\section*{Largest depth reached before a narrowing neck clogs}

\subsection*{Statement and conventions}

A vertical cylindrical hole of constant diameter $D$ is etched into a dielectric. Neutral etchant enters through a circular neck of diameter $d_n(t)$. The clock starts at $t=0$, when $d_n=D$. From then on the neck \emph{radius} shrinks at the constant rate $g>0$, so the diameter shrinks at $2g$. The depth added since $t=0$ is $h(t)$, and the etch rate is $R=dh/dt\ge 0$. If the supply of neutrals imposes
\begin{equation}
R(t)\le R_0\left(\frac{d_n(t)}{D}\right)^2
\label{eq:ceiling}
\end{equation}
with constant $R_0$, then the depth added before the neck closes obeys
\begin{equation}
h\le h_c,\qquad h_c=\frac{R_0D}{6g}.
\label{eq:main}
\end{equation}
The bound is attained when $R$ equals its ceiling at all times up to closure. A hole that already has depth $h_i$ at $t=0$ ends with a total depth of at most $h_i+h_c$. Divided by the diameter, the added depth obeys
\begin{equation}
\frac{h}{D}\le\frac{R_0}{6g},
\label{eq:aspect}
\end{equation}
which does not contain $D$.

Problem 1 derives the ceiling, Problem 2 the closure time, and Problem 3 the bound. Problems 4 and 5 extend the bound to a varying closing rate and to a prescribed depth. Problem 6 applies the results to a cold etch.

\subsection*{Problem 1: the ceiling set by the neutral supply}

The one-way flux of etchant neutrals into the hole, averaged over the neck area, is at most $\Gamma$ particles per area and time. The dielectric contains $n$ formula units per volume, and the removal of each unit consumes at least $\nu$ etchant particles. All etchant enters through the neck; none is regenerated in the hole, and stored etchant does not contribute to removal. Show that \eqref{eq:ceiling} holds with
\begin{equation}
R_0=\frac{\Gamma}{\nu n}.
\label{eq:R0}
\end{equation}

\paragraph{Solution.}
The neck has the area $\pi d_n^2/4$, so the number of etchant particles entering per time is at most
\begin{equation}
\dot N_{\mathrm{in}}=\Gamma\,\frac{\pi d_n^2}{4}.
\end{equation}
The bottom has the area $\pi D^2/4$. When it recedes at the rate $R$, the volume removed per time is $\pi D^2R/4$, and this removal consumes at least
\begin{equation}
\dot N_{\mathrm{use}}=\nu n\,\frac{\pi D^2}{4}\,R
\end{equation}
particles per time. By the premises, consumption cannot exceed supply, so $\dot N_{\mathrm{use}}\le\dot N_{\mathrm{in}}$. Division by $\nu n\pi D^2/4$ gives
\begin{equation}
R\le\frac{\Gamma}{\nu n}\,\frac{d_n^2}{D^2},
\end{equation}
which is \eqref{eq:ceiling} with \eqref{eq:R0}. The square is the ratio of the neck area to the bottom area. Etchant that leaves the hole unreacted, or is consumed on the side wall, does not contribute to removal at the bottom and leaves the inequality intact.

\subsection*{Problem 2: the closure time}

Show that the relative neck diameter $u=d_n/D$ and the closure time $t_c$ are
\begin{equation}
u(t)=1-\frac{t}{t_c},\qquad t_c=\frac{D}{2g},
\label{eq:neck}
\end{equation}
for $0\le t\le t_c$.

\paragraph{Solution.}
The neck radius starts at $D/2$ and falls at the rate $g$:
\begin{equation}
\frac{d_n(t)}{2}=\frac D2-gt.
\end{equation}
Multiplication by $2/D$ gives $u=1-2gt/D$. This vanishes at $t=D/(2g)$, which is $t_c$, and substitution of $t_c$ gives \eqref{eq:neck}. At closure the ceiling \eqref{eq:ceiling} is zero. With the neck closed thereafter, no further depth is added.

\subsection*{Problem 3: the depth bound}

Show that at every time up to closure
\begin{equation}
h(t)\le h_c\left[1-u(t)^3\right],
\label{eq:partial}
\end{equation}
and deduce \eqref{eq:main}. Find the largest depth that can be added if the etch must stop while the neck diameter is still $D/2$.

\paragraph{Solution.}
Integration of the ceiling from $0$ to $t$, with $h(0)=0$, gives
\begin{equation}
h(t)\le R_0\int_0^t\left(1-\frac{t'}{t_c}\right)^2dt'.
\end{equation}
The substitution $v=1-t'/t_c$ has $dt'=-t_c\,dv$ and turns the limits into $1$ and $u(t)$. Hence
\begin{equation}
h(t)\le R_0t_c\int_{u(t)}^1v^2\,dv
=\frac{R_0t_c}{3}\left[1-u(t)^3\right].
\end{equation}
With $t_c=D/(2g)$ the prefactor is $R_0D/(6g)=h_c$, which proves \eqref{eq:partial}. At closure $u=0$, and \eqref{eq:main} follows. If $R$ equals the ceiling throughout, each inequality becomes an equality, so the bound is attained.

The ceiling averaged over the closure time is $h_c/t_c=R_0/3$. For a stop at $d_n=D/2$, \eqref{eq:partial} with $u=1/2$ gives a largest depth of $7h_c/8$. The second half of the neck's closure can therefore contribute at most $h_c/8$.

\subsection*{Problem 4: a closing rate that varies}

Let the radius shrink at a piecewise continuous rate $g(t)\ge g_m>0$, with $R_0$ still constant. Show that
\begin{equation}
h\le\frac{R_0D}{6g_m}.
\label{eq:gm}
\end{equation}
Then let the closing rate be $g_1$ until $d_n=bD$, with $0<b<1$, and $g_2$ from there to closure. Show that the largest added depth is
\begin{equation}
h_{12}=\frac{R_0D}{6}\left(\frac{1-b^3}{g_1}+\frac{b^3}{g_2}\right).
\label{eq:two}
\end{equation}

\paragraph{Solution.}
Now $du/dt=-2g(t)/D$, so the neck diameter can serve as the variable of integration, with $dt=-D\,du/(2g)$. The ceiling integrated to closure is
\begin{equation}
h\le\frac{R_0D}{2}\int_0^1\frac{u^2}{g}\,du,
\label{eq:weight}
\end{equation}
where $g$ is taken at the moment when the relative neck diameter is $u$. Replacing $g$ by its lower bound $g_m$ cannot decrease the right-hand side. The remaining integral of $u^2$ is $1/3$, which gives \eqref{eq:gm}.

For the two stages, $g=g_1$ on $b<u<1$ and $g=g_2$ on $0<u<b$. The integrals of $u^2$ over these ranges are $(1-b^3)/3$ and $b^3/3$, and \eqref{eq:weight} gives \eqref{eq:two} as the bound. It is attained when $R$ follows its ceiling.

The weight $u^2$ favours the time when the neck is wide. For $b=1/2$, halving the closing rate in the first stage raises the bound from $h_c$ to $15h_c/8$. Halving it in the second stage instead raises the bound to $9h_c/8$.

\subsection*{Problem 5: a prescribed depth}

An added depth $H$ with $0<H<h_c$ is required at constant $g$. Show that the neck diameter on arrival and the arrival time $t_H$ satisfy
\begin{equation}
\frac{d_n}{D}\le\left(1-\frac{H}{h_c}\right)^{1/3},
\qquad
t_H\ge t_c\left[1-\left(1-\frac{H}{h_c}\right)^{1/3}\right].
\label{eq:target}
\end{equation}
Show also that reaching $H$ before closure or at closure requires
\begin{equation}
g\le\frac{R_0D}{6H}.
\label{eq:gmax}
\end{equation}

\paragraph{Solution.}
On arrival $h=H$, and \eqref{eq:partial} reads $H\le h_c(1-u^3)$. Rearrangement gives $u^3\le1-H/h_c$. The cube root is an increasing function, so the first relation in \eqref{eq:target} follows. By \eqref{eq:neck}, $t_H=t_c(1-u)$; inserting the upper bound on $u$ gives the lower bound on $t_H$. Both relations become equalities when $R$ follows its ceiling.

The condition $H\le h_c$ is $H\le R_0D/(6g)$. Multiplication by the positive quantity $g/H$ gives \eqref{eq:gmax}. When \eqref{eq:gmax} holds as an equality, the depth $H$ can be reached at the moment of closure, provided that $R$ follows its ceiling.

\subsection*{Problem 6: application to an HF-bearing cold etch}

A model cold etch of a dielectric uses HF as the counted neutral. Its open-neck ceiling is $R_0=$ 600~nm/min and its neck radius shrinks at $g=$ 0.3~nm/min. The hole diameter is assumed to be $D=$ 100~nm. Narrowing starts together with the etch, so the initial depth is zero. The premises of Problem 1 hold, and both rates are constant.

Find the closure time, the largest depth and the largest depth-to-diameter ratio. Then find the least time and the widest possible neck for a required depth of 10~$\mu$m, and the fastest neck closing compatible with that depth. Finally, evaluate the effect of halving $g$ in either half of the neck's closure.

\paragraph{Solution.}
Equation \eqref{eq:neck} gives $t_c=$ 167~min. Equation \eqref{eq:main} gives the largest depth
\begin{equation}
h_c=\frac{R_0D}{6g},
\end{equation}
whose value is 33.3~$\mu$m. By \eqref{eq:aspect}, the depth-to-diameter ratio is at most 333. This ratio follows from the two given rates, whereas the depth and the closure time also scale with the assumed diameter.

The course of the bound follows from \eqref{eq:neck} and \eqref{eq:partial}:

\begin{center}
\begin{tabular}{cccc}
\hline
$d_n/D$ & $d_n$ (nm) & $t$ (min) & largest $h$ ($\mu$m)\\
\hline
$3/4$ & 75 & 41.7 & 19.3\\
$1/2$ & 50 & 83.3 & 29.2\\
$1/4$ & 25 & 125 & 32.8\\
$0$ & 0 & 167 & 33.3\\
\hline
\end{tabular}
\end{center}

The required depth $H=$ 10~$\mu$m lies below $h_c$, so \eqref{eq:target} applies. The neck on arrival is at most 88.8~nm wide, and the etch takes at least 18.7~min. With the neck held open at $d_n=D$, the least time would be $H/R_0=$ 16.7~min. Narrowing thus adds 2.02~min to the least time.

By \eqref{eq:gmax}, the required depth is compatible with closing rates up to 1~nm/min. The given closing rate satisfies this condition.

Halving $g$ while the neck narrows from $D$ to $D/2$ raises the largest depth to 62.5~$\mu$m, by \eqref{eq:two} with $b=1/2$. Halving it from $D/2$ to closure instead gives 37.5~$\mu$m.

Halving $g$ while the neck is wide adds far more depth than halving it while the neck is narrow, although both delay closure to the same time, 250~min. The figure plots the largest added depth against time for these two cases and for constant $g=$ 0.3~nm/min, with $R_0=$ 600~nm/min and $D=$ 100~nm throughout. The curve for the later halving coincides with that for constant $g$ until 83.3~min and then rises only slightly above it.

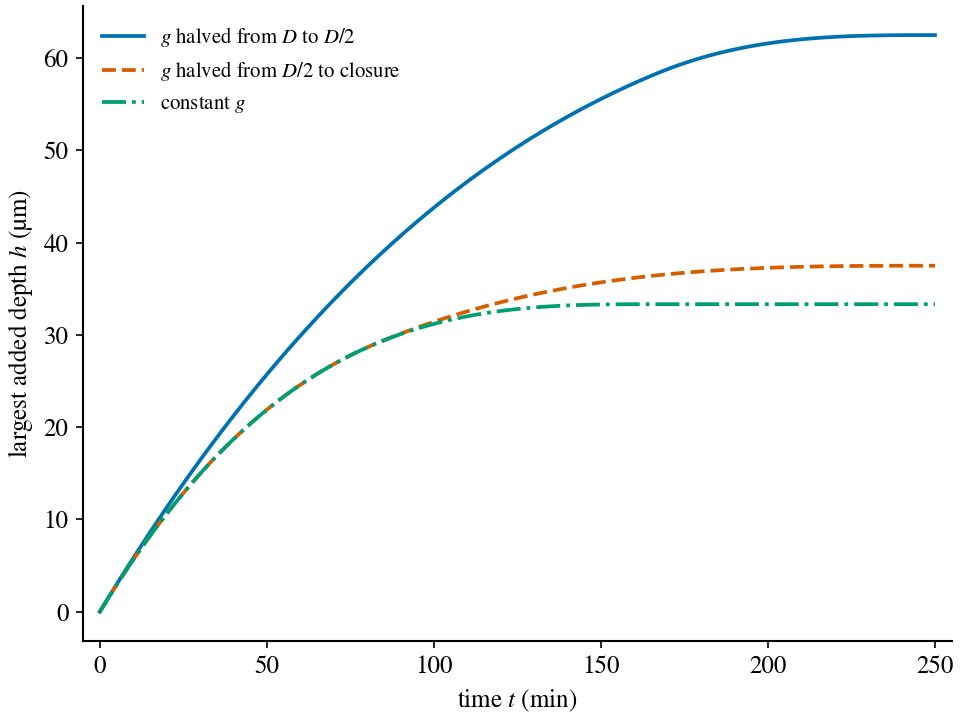

For the given constant rates and the assumed diameter, the largest depth before the neck clogs is therefore 33.3~$\mu$m.